RESPONSE OF THE DEVELOPMENT SLOPE AT THE NOTCH

QUESTION

A model positive-tone, chemically amplified resist is exposed at 248 nm, baked and developed. After the bake a fraction m of its protecting groups remains, and u = 1 − m is the conversion. The development rate follows the notch model with the minimum rate set to zero:

R = Rmax · uⁿ · (a + 1) uᴺ / (a + uᴺ)

a = [(N + 1)/(N − 1)] θᴺ,  θ = 1 − mₜₕ

Here n ≥ 0, N > 1 and 0 < mₜₕ < 1. The solubility switch has the assumed parameters n = 2, N = 15 and mₜₕ = 0.4. In the reference state the resist sits at the notch, m = mₜₕ. The logarithmic slope is S = d ln R / d ln u, with natural logarithms.

Predict the sign and size of the change in S, first by reasoning and then by calculation. Each part starts again from the reference state, and parameters not named are held.

(a) N is raised to an assumed 21, with mₜₕ held. Treat also the limits of low and full conversion.
(b) n is raised to an assumed 3.
(c) mₜₕ is raised to an assumed 0.45. Treat the slope at the new notch and the slope at the old conversion.
(d) The exposure dose E is multiplied by 1.05. Take m = exp(−E/E₁), with E₁ constant. This follows from acid proportional to dose, deprotection of first order in the protecting groups and in the acid, a fixed bake, and no loss or diffusion of acid. Find the change in R as well.
(e) N is raised to 21 as in (a), but the coefficient a is held instead of mₜₕ.

SOLUTION

Groundwork [6 marks]

The logarithm of the rate is

ln R = ln[Rmax(a + 1)] + (n + N) ln u − ln(a + uᴺ).

Since d/d ln u = u d/du, the last term contributes −N uᴺ/(a + uᴺ). Hence

S = n + N φ,  φ = a/(a + uᴺ).   (1)

The fraction φ measures how much of the switch is still unsaturated. It decreases as u grows, because a is positive and uᴺ increases. The slope therefore falls from n + N in the limit u → 0 to n + N a/(a + 1) at u = 1.

The position of the notch follows from the switch factor F = (a + 1)uᴺ/(a + uᴺ). Its second derivative is

d²F/du² = (a + 1) N a uᴺ⁻² [(N − 1)a − (N + 1)uᴺ] / (a + uᴺ)³.

For u > 0 it vanishes at uᴺ = a(N − 1)/(N + 1), which is θᴺ by the definition of a. It changes there from positive to negative, so F is steepest against u at m = mₜₕ.

With r = u/θ, the coefficient a can be eliminated from (1):

S = n + N(N + 1) / [(N + 1) + (N − 1) rᴺ].   (2)

At the notch r = 1, the denominator is 2N, and

S(notch) = n + (N + 1)/2.   (3)

For small shifts of conversion, differentiation of (1) gives dS/d ln u = −N² φ(1 − φ). At the notch φ = (N + 1)/(2N) and 1 − φ = (N − 1)/(2N), so

dS/d ln u (notch) = −(N² − 1)/4.   (4)

For the reference state, (3) gives S = 10, and (4) gives −56 per unit of ln u. The coefficient is a = 5.37 × 10⁻⁴.

(a) Higher N at fixed mₜₕ [4 marks]

Reasoning. At the notch the switch contributes Nφ = (N + 1)/2. Half of any increase in N therefore reaches the slope, and S rises.

At low conversion φ tends to 1, so the full increase in N reaches the slope.

At full conversion the remainder is N a/(a + 1). The change multiplies N by N₂/N and θᴺ by θ^(N₂ − N), where N₂ is the new exponent. The product of these two factors is 0.0653, and (N + 1)/(N − 1) decreases as well. The divisor a + 1 changes by less than the old a, 5.37 × 10⁻⁴, which cannot offset this reduction. The slope at full conversion therefore falls.

Calculation.
Notch: S goes from 10 to 13, a change of +3.
Low-conversion limit: S goes from 17 to 23, a change of +6.
Full conversion: the excess of S over n goes from 0.00806 to 5.07 × 10⁻⁴.

The higher N thus steepens the response up to the notch and flattens it at full conversion.

(b) Higher n [2 marks]

Reasoning. The factor uⁿ adds n to the slope at every conversion. The fraction φ does not contain n, so S rises by the full increase in n.

Calculation. At the notch S goes from 10 to 11, a change of +1. The same change applies at every u > 0. Raising n by one unit has twice the effect on the notch slope of raising N by one unit at fixed mₜₕ.

(c) Higher mₜₕ [5 marks]

Reasoning at the new notch. Equation (3) does not contain mₜₕ. If the conversion follows the notch, a and θᴺ change by the same factor and φ keeps its value. The change in S is zero.

Reasoning at the old conversion. A higher mₜₕ means a lower θ, so the switch now acts at a lower conversion. The unchanged conversion u = 0.600 lies beyond the new notch, where more of the switch is saturated. S falls, but stays above n because φ is positive.

The size follows first from (4). The ratio r rises from 1 to 1.091, and ln r = 0.0870. The linear estimate is a fall of 4.87.

Calculation. At the new notch S remains 10. At the old conversion, (2) with the new r gives S = 5.55, a fall of 4.45.

The estimate keeps dS/d ln u at its starting value of −56. In the full formula this derivative has become −40.6 by the end of the step, which accounts for the difference between the two results.

(d) Higher dose [6 marks]

Reasoning. More dose removes more protecting groups, so u rises past θ. By (4) the slope falls. The rate itself rises, because S is positive along the whole step.

For the size, put x = E/E₁, so that u = 1 − exp(−x). Then

d ln u / d ln E = x/(exp(x) − 1).

At the notch exp(−x) = mₜₕ, and this becomes −mₜₕ ln mₜₕ/(1 − mₜₕ) = 0.611. Multiplication by (4) and by ln 1.05 predicts a fall in S of 1.67.

Calculation. Multiplying E by 1.05 raises mₜₕ to the power 1.05, so the new conversion is

u = 1 − mₜₕ^1.05 = 0.6179,  r = 1.030.

Equation (2) gives S = 8.36, a fall of 1.64 from the reference value.

The rate ratio follows from the rate law with a expressed through θᴺ:

R(new)/R(old) = 2N rⁿ⁺ᴺ / [(N + 1) + (N − 1) rᴺ] = 1.31.

The higher dose thus gives a faster development rate with a smaller logarithmic response to conversion.

(e) Higher N at fixed a [5 marks]

Reasoning. At the old conversion u = θ < 1, raising N reduces uᴺ. With a held, φ = a/(a + uᴺ) rises. Both factors of Nφ increase, so S rises by more than the increase in N times the old φ, which is 3.20. Its upper bound is the low-conversion value n + N₂ = 23.

The notch also moves. Its new conversion is the N₂-th root of a(N₂ − 1)/(N₂ + 1). The old conversion now lies below the notch, where the switch is less saturated.

Calculation. At the old conversion φ goes from 0.533 to 0.961. Equation (1) gives S = 22.2, a rise of 12.2.

The new notch lies at u = 0.696, or mₜₕ = 0.304. The slope there is n + (N₂ + 1)/2 = 13, the same notch value as in (a). Holding a instead of mₜₕ therefore leaves the slope at the new notch the same, but changes the conversion at which it occurs.

S is plotted against the conversion u for the reference parameters N = 15 and mₜₕ = 0.4, and for the changes to N = 21 in (a) and (e) and to mₜₕ = 0.45 in (c), all with n = 2. At the old conversion u = 0.600, raising N lifts the slope, far more with a held than with mₜₕ held, whereas raising mₜₕ lowers it. Towards full conversion all four curves approach n.

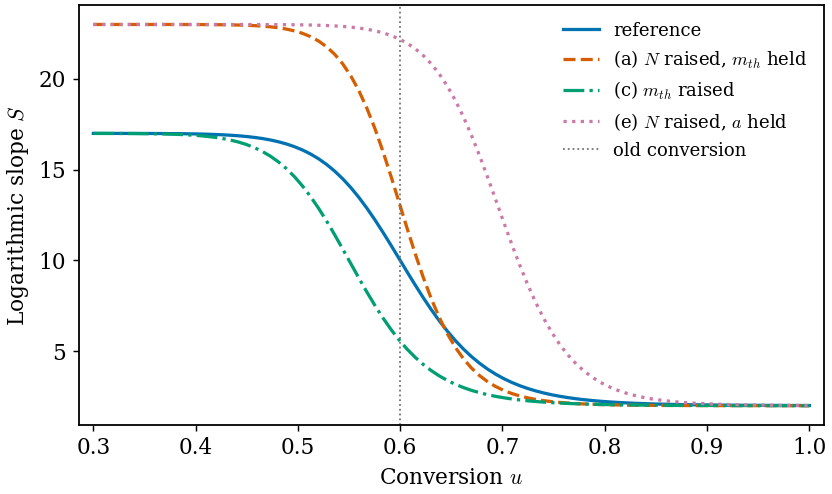

SUMMARY OF RESULTS

Reference state: S = 10.
(a) N raised, mₜₕ held: S = 13 at the notch; rise.
(b) n raised: S = 11 at the notch; rise.
(c) mₜₕ raised: S = 10 at the new notch, no change; S = 5.55 at the old conversion, fall.
(d) Dose raised: S = 8.36 at the new conversion; fall, while R rises by the factor 1.31.
(e) N raised, a held: S = 22.2 at the old conversion and 13 at the new notch; rise at both compared with the reference state.